\section*{Conventions and premises}

SI units. Each particle carries charge $q=+e$, has diameter $d$ and electrical mobility $Z>0$. The wafer carries total charge $Q<0$, is surrounded by gas on all faces and touches no support. Its surface is $S$, and the unit normal $\hat{\mathbf n}$ points from wafer to gas. The gas has permittivity $\varepsilon_0$ and velocity $\mathbf u$, with $\nabla\cdot\mathbf u=0$. The wafer is impermeable and at rest, so $\mathbf u\cdot\hat{\mathbf n}=0$ on $S$.

Premises for all problems, unless one of them changes a premise:
\begin{itemize}
\item Particles have no inertia and do not diffuse.
\item The electric force is $q\mathbf E$. Image forces and forces on induced dipoles are left out.
\item Space charge in the gas is left out, so $\nabla\cdot\mathbf E=0$ there.
\item Particles enter with number concentration $n_0$, uniform over the inlet and constant in time.
\item A particle that touches the wafer stays on it.
\end{itemize}
A surface point is \emph{fed} if the particle trajectory that ends there, traced backward in time, starts at the inlet. In an unbounded gas the inlet lies at infinity.

\section*{Problem 1. From force to drift}

A particle of mass $m$ feels a constant force $q\mathbf E$ and the drag $-f(\mathbf v-\mathbf u)$, with $f=3\pi\mu d/C$. Here $\mu$ is the gas viscosity and $C$ the slip factor. Take $\mathbf u$ constant. Find the drift velocity, the mobility and the time in which the drift sets in.

\textbf{Solution.} Let $\mathbf w=\mathbf v-\mathbf u$. Newton's law reads
\begin{equation}
m\frac{d\mathbf w}{dt}=q\mathbf E-f\mathbf w .
\end{equation}
With $\mathbf w(0)=0$ the solution is
\begin{equation}
\mathbf w=\frac{q\mathbf E}{f}\left(1-e^{-t/\tau_p}\right),\qquad \tau_p=\frac{m}{f}.
\end{equation}
The inertialess limit is $\tau_p\to0$ at fixed $f$. It gives
\begin{equation}
\mathbf v=\mathbf u+Z\mathbf E,\qquad Z=\frac{q}{f}=\frac{qC}{3\pi\mu d}.
\label{eq:drift}
\end{equation}
Gravity adds the force $mg$ and with it a settling speed $w_s=mg/f=g\tau_p$, directed downward. Settling is left out until Problem 5.

\section*{Problem 2. Concentration along a trajectory}

Show that a particle cloud keeps its concentration along each trajectory, even if the flow and the field change with time.

\textbf{Solution.} Particles are conserved in the gas:
\begin{equation}
\frac{\partial n}{\partial t}+\nabla\cdot(n\mathbf v)=0 .
\end{equation}
Expand the divergence. The rate of change seen by a moving particle is
\begin{equation}
\frac{dn}{dt}=\frac{\partial n}{\partial t}+\mathbf v\cdot\nabla n=-n\,\nabla\cdot\mathbf v .
\label{eq:material}
\end{equation}
From (\ref{eq:drift}), with the same $Z$ for all particles,
\begin{equation}
\nabla\cdot\mathbf v=\nabla\cdot\mathbf u+Z\,\nabla\cdot\mathbf E=0 .
\end{equation}
Hence $dn/dt=0$. A trajectory that starts at the inlet carries $n=n_0$ to its end. The flow can bend and stretch the cloud, but it cannot dilute it along a trajectory.

\section*{Problem 3. The collection rate}

(a) The field points into the wafer everywhere on $S$, and every surface point is fed. Find the number $R$ of particles collected per unit time.

(b) The field points outward on a part $S_+$ of the surface and inward on the rest, $S_-$. Every point of $S_-$ is fed. How does $R$ change?

\textbf{Solution.} (a) The flux into the wafer per unit area is $-n\mathbf v\cdot\hat{\mathbf n}$. Problem 2 gives $n=n_0$ at each surface point, and $\mathbf u\cdot\hat{\mathbf n}=0$ removes the gas velocity:
\begin{equation}
-n\mathbf v\cdot\hat{\mathbf n}=-n_0Z\,\mathbf E\cdot\hat{\mathbf n}>0 .
\end{equation}
Integrate over the closed surface and use Gauss's law, $\oint_S\mathbf E\cdot\hat{\mathbf n}\,dA=Q/\varepsilon_0$:
\begin{equation}
R=-n_0Z\oint_S\mathbf E\cdot\hat{\mathbf n}\,dA=\frac{n_0Z|Q|}{\varepsilon_0}.
\label{eq:rate}
\end{equation}
Neither the flow pattern nor the wafer shape is left in the result. The flow enters through the premise that it feeds every surface point. The volume of gas cleared per unit time is
\begin{equation}
G=\frac{R}{n_0}=\frac{Z|Q|}{\varepsilon_0}.
\end{equation}

(b) Particles arrive on $S_-$ alone. Let $\Phi_+=\int_{S_+}\mathbf E\cdot\hat{\mathbf n}\,dA\ge0$. Gauss's law gives $-\int_{S_-}\mathbf E\cdot\hat{\mathbf n}\,dA=|Q|/\varepsilon_0+\Phi_+$, so
\begin{equation}
R=n_0Z\left(\frac{|Q|}{\varepsilon_0}+\Phi_+\right).
\end{equation}
An outward field on part of the wafer raises the total rate, provided that the inward part stays fed. The net charge then no longer fixes the rate by itself.

\section*{Problem 4. Two flows, one rate}

Replace the wafer by a sphere of radius $a$ with a uniformly distributed charge $Q<0$, in an unbounded stream of speed $U$. Use spherical coordinates with $\theta=0$ pointing downstream. Consider two flows:
\begin{equation}
u_r=\frac{U\cos\theta\,H(r)}{r^2},\quad
H_1=r^2-\frac{3ar}{2}+\frac{a^3}{2r},\quad
H_2=r^2-\frac{a^3}{r}.
\end{equation}
$H_1$ is creeping flow with no slip, $H_2$ is potential flow. Show that every surface point off the axis is fed, and find the upstream radius $b$ of the stream tube that is collected.

\textbf{Solution.} Put $K=Z|Q|/(4\pi\varepsilon_0)$. The field adds $-K/r^2$ to the radial velocity. Define the stream function $\psi$ by
\begin{equation}
v_r=\frac{1}{r^2\sin\theta}\frac{\partial\psi}{\partial\theta},\qquad
v_\theta=-\frac{1}{r\sin\theta}\frac{\partial\psi}{\partial r}.
\end{equation}
Then
\begin{equation}
\psi=\frac{U}{2}H(r)\sin^2\theta+K\cos\theta ,
\end{equation}
and $\psi$ is constant along a trajectory. Since $H(a)=0$, the trajectory that ends at surface angle $\theta_0$ obeys
\begin{equation}
H(r)=\frac{2K(\cos\theta_0-\cos\theta)}{U\sin^2\theta}.
\label{eq:path}
\end{equation}
For $\theta_0<\theta<\pi$ the right side is positive. It vanishes at $\theta_0$ and diverges at $\pi$. Both functions $H$ rise steadily from 0 at $r=a$ to infinity:
\begin{equation}
H_1'=2r-\frac{3a}{2}-\frac{a^3}{2r^2}>0,\qquad H_2'=2r+\frac{a^3}{r^2}>0\qquad(r>a).
\end{equation}
So (\ref{eq:path}) gives one radius for each $\theta$, and the curve joins the surface point to infinity upstream. Along it $v_\theta<0$, so the particle moves from $\theta=\pi$ toward $\theta_0$ and never stops on the way. Every surface point with $0<\theta_0<\pi$ is fed.

Far upstream $H/r^2\to1$. The distance $\varpi=r\sin\theta$ from the axis therefore tends to
\begin{equation}
\varpi^2=\frac{2K(1+\cos\theta_0)}{U}.
\end{equation}
The largest value belongs to $\theta_0\to0$, the rear of the sphere:
\begin{equation}
b^2=\frac{4K}{U},\qquad \pi b^2U=4\pi K=\frac{Z|Q|}{\varepsilon_0}=G .
\label{eq:tube}
\end{equation}
The tube supplies $n_0\pi b^2U=n_0G$ particles per unit time, which is (\ref{eq:rate}). Both flows give the same $b$. A faster stream narrows the tube in proportion to $U^{-1/2}$ and leaves the rate unchanged.

\section*{Problem 5. A disc with an added uniform drift}

Model the wafer as a horizontal conducting disc of radius $a$ and zero thickness. A uniform vertical field of strength $E_0$ points downward, and the particles settle at speed $w_s$. Together they add the downward drift $W=ZE_0+w_s$. Find the condition for inward motion everywhere, the rates on the two faces, and the total rate beyond that condition. All areas with inward motion are fed.

\textbf{Solution.} The equilibrium charge of an isolated conducting disc has the density $Q/(4\pi a\sqrt{a^2-r^2})$ on each face. The uniform field has the disc plane as an equipotential, so the two fields can be added without changing $Q$. The inward speeds at the surface are
\begin{equation}
v_{\mathrm{top}}=\frac{v_ca}{\sqrt{a^2-r^2}}+W,\qquad
v_{\mathrm{bot}}=\frac{v_ca}{\sqrt{a^2-r^2}}-W,\qquad
v_c=\frac{Z|Q|}{4\pi\varepsilon_0a^2}.
\end{equation}
The first term is smallest at the centre, where it equals $v_c$. Motion is inward everywhere if $W<v_c$.

The uniform settling velocity has no divergence, so Problem 2 still holds. With $\int_0^a2\pi r\,a\,(a^2-r^2)^{-1/2}dr=2\pi a^2$ the face rates are
\begin{equation}
R_{\mathrm{top}}=n_0\left(\frac{G}{2}+\pi a^2W\right),\qquad
R_{\mathrm{bot}}=n_0\left(\frac{G}{2}-\pi a^2W\right).
\label{eq:faces}
\end{equation}
Their sum is $n_0G$. The added drift moves particles from one face to the other and leaves the total unchanged.

For $W>v_c$ the bottom face collects where $r>r_0$, with $\sqrt{a^2-r_0^2}=av_c/W$. Its rate is
\begin{equation}
R_{\mathrm{bot}}=n_0\int_{r_0}^{a}2\pi r\,v_{\mathrm{bot}}\,dr
=n_0\left(\frac{2\pi a^2v_c^2}{W}-\frac{\pi a^2v_c^2}{W}\right)=\frac{n_0\pi a^2v_c^2}{W}.
\end{equation}
Add the top face, $n_0\pi a^2(2v_c+W)$:
\begin{equation}
R=n_0\pi a^2\frac{(W+v_c)^2}{W}\qquad(W\ge v_c).
\end{equation}
At $W=v_c$ this equals $4\pi a^2v_cn_0=n_0G$, so the two ranges join.

The collection rate in units of $n_0G$ is plotted against $W/v_c$ for the whole disc and for each face, with $n_0$, $Z$, $Q$ and $a$ held fixed. Up to $W=v_c$ the gain of the top face cancels the loss of the bottom face, and the total stays level. Beyond this limit the bottom rate falls more and more slowly, and the total rises.

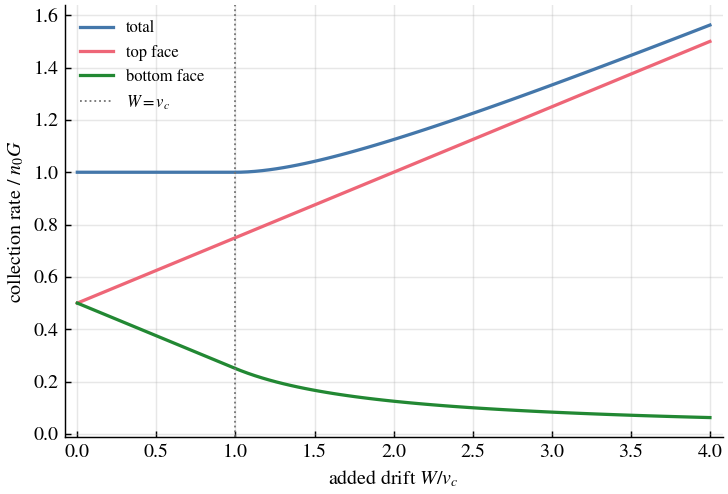

\section*{Problem 6. Diffusion in still gas}

Let the particles diffuse with $D=Zk_BT/q$ (Einstein relation). The gas is at rest and unbounded, and there is no added drift. The wafer is a conductor at potential $-V_0$ relative to infinity, with $V_0>0$. Take $n=0$ on $S$ and $n\to n_0$ at infinity. Find the steady rate.

\textbf{Solution.} Let $\phi=q\Phi/(k_BT)$, where $\Phi$ is the electric potential, and $\phi_0=qV_0/(k_BT)$. The flux density is
\begin{equation}
\mathbf J=-D\nabla n+Zn\mathbf E=-D(\nabla n+n\nabla\phi).
\end{equation}
Try $n=f(\phi)$. Then $\mathbf J=-D(f'+f)\nabla\phi$. Since $\nabla^2\phi=0$, the condition $\nabla\cdot\mathbf J=0$ is met if $f'+f=A$ with constant $A$. The boundary values $f(0)=n_0$ and $f(-\phi_0)=0$ give
\begin{equation}
f=n_0\frac{e^{\phi_0}-e^{-\phi}}{e^{\phi_0}-1},\qquad A=\frac{n_0}{1-e^{-\phi_0}}.
\end{equation}
The inward rate is $DA\oint_S\nabla\phi\cdot\hat{\mathbf n}\,dA$, and Gauss's law turns the integral into $q|Q|/(\varepsilon_0k_BT)$. Hence
\begin{equation}
R=\frac{n_0Z|Q|}{\varepsilon_0}\,\frac{1}{1-e^{-qV_0/(k_BT)}} .
\label{eq:diff}
\end{equation}
This holds for a conductor of any shape. Diffusion raises the rate, and the extra factor tends to 1 as $qV_0/(k_BT)$ grows. The factor is 1.01 when $V_0=(k_BT/q)\ln101$.

\section*{Problem 7. The charge runs down}

(a) The collected particles keep their charge on the wafer, and no other current reaches it. The premises of Problem 3(a) hold at all times. Find $Q(t)$ and the number $N(t)$ collected.

(b) Restore the space charge of the particles. What concentration reaches a surface point after transit time $t$?

\textbf{Solution.} (a) Each particle brings $+q$ to a negative wafer:
\begin{equation}
\frac{dQ}{dt}=qR=-\frac{Q}{\tau},\qquad \tau=\frac{\varepsilon_0}{n_0qZ}.
\end{equation}
With $Q(0)=Q_0$,
\begin{equation}
Q=Q_0e^{-t/\tau},\qquad N=\frac{|Q_0|}{q}\left(1-e^{-t/\tau}\right).
\label{eq:number}
\end{equation}
The total number is limited by the charge: $N\to|Q_0|/q$.

(b) Now $\nabla\cdot\mathbf E=qn/\varepsilon_0$. Equation (\ref{eq:material}) becomes
\begin{equation}
\frac{dn}{dt}=-\frac{qZ}{\varepsilon_0}n^2,\qquad n=\frac{n_0}{1+t/\tau}.
\label{eq:space}
\end{equation}
The same time $\tau$ rules the discharge of the wafer and the dilution of the cloud. The fractional loss of concentration is $t/(t+\tau)$.

\section*{Problem 8. Metal particles near a floating wafer in dry nitrogen}

Singly charged metal particles of diameter 30\,nm and concentration $n_0=$ 1\,cm$^{-3}$ drift in dry nitrogen at 300\,K. A floating wafer of radius 150\,mm is modelled as the conducting disc of Problem 5. Its charge puts it at $-$1000\,V relative to distant ground. The model uses an assumed gas viscosity of 1.8 × 10⁻⁵\,Pa\,s, an assumed slip factor of 8 and an assumed particle density of 9000\,kg/m$^3$. Every surface point is taken to be fed.

(a) Find $Z$, $|Q|$ and the collection rate.
(b) Find the collected stream tube for approach speeds of 0.2 and 0.4\,m/s in an unbounded stream, without added drift.
(c) Switch on a downward field of 10\,V/cm at fixed $Q$, and include settling with $g=$ 9.81\,m/s$^2$. Find the rates on the two faces.
(d) Without added drift, find the number collected in 3600\,s, and examine the two neglected effects of Problems 6 and 7.

\textbf{Solution.} (a) Equation (\ref{eq:drift}) gives $Z=$ 0.00252\,cm$^2$/(V\,s). The potential at the disc centre, summed over the charge of both faces, is
\begin{equation}
\Phi=\frac{1}{4\pi\varepsilon_0}\int_0^a\frac{Q}{2\pi a\sqrt{a^2-r^2}}\,\frac{2\pi r\,dr}{r}=\frac{Q}{8\varepsilon_0a}.
\end{equation}
Hence $|Q|=8\varepsilon_0aV_0=$ 10.6\,nC. Insert this into (\ref{eq:rate}):
\begin{equation}
R=8n_0ZaV_0 .
\end{equation}
The model wafer clears $G=$ 302\,cm$^3$ of gas per second and collects $R=$ 302 particles per second.

(b) Far upstream the wafer's field falls as the inverse square of the distance, so its flux through a tube of finite area tends to zero. Since $\nabla\cdot\mathbf v=0$, the tube that feeds the wafer has the area $G/U$. For a circular tube the radius is 2.19\,cm at 0.2\,m/s and 1.55\,cm at 0.4\,m/s. Both are smaller than the wafer radius. The rate is the same at both speeds.

(c) The settling speed is $w_s=$ 1.96\,$\mu$m/s, and the total added drift is $W=$ 254\,$\mu$m/s. The limit is $v_c=$ 1070\,$\mu$m/s. Since $W<v_c$, motion is inward everywhere and (\ref{eq:faces}) applies. The top face collects 169 and the bottom face 133 particles per second. Their sum is the rate found in (a).

(d) The discharge time is $\tau=$ 2.19 × 10⁸\,s. Equation (\ref{eq:number}) gives $N=$ 1.09 × 10⁶ particles, a mean of 770\,cm$^{-2}$ over both faces.

\emph{Diffusion.} In still gas the factor in (\ref{eq:diff}) falls to 1.01 at 0.119\,V. The wafer potential is larger in magnitude, so diffusion adds less than 1\,\% in still gas.

\emph{Space charge.} For an assumed transit time of 100\,s, (\ref{eq:space}) gives a fractional loss of concentration of 4.56 × 10⁻⁷.

Under the stated premises the collection rate of this model wafer follows from four quantities:
\begin{equation}
R=\frac{n_0Z|Q|}{\varepsilon_0}.
\end{equation}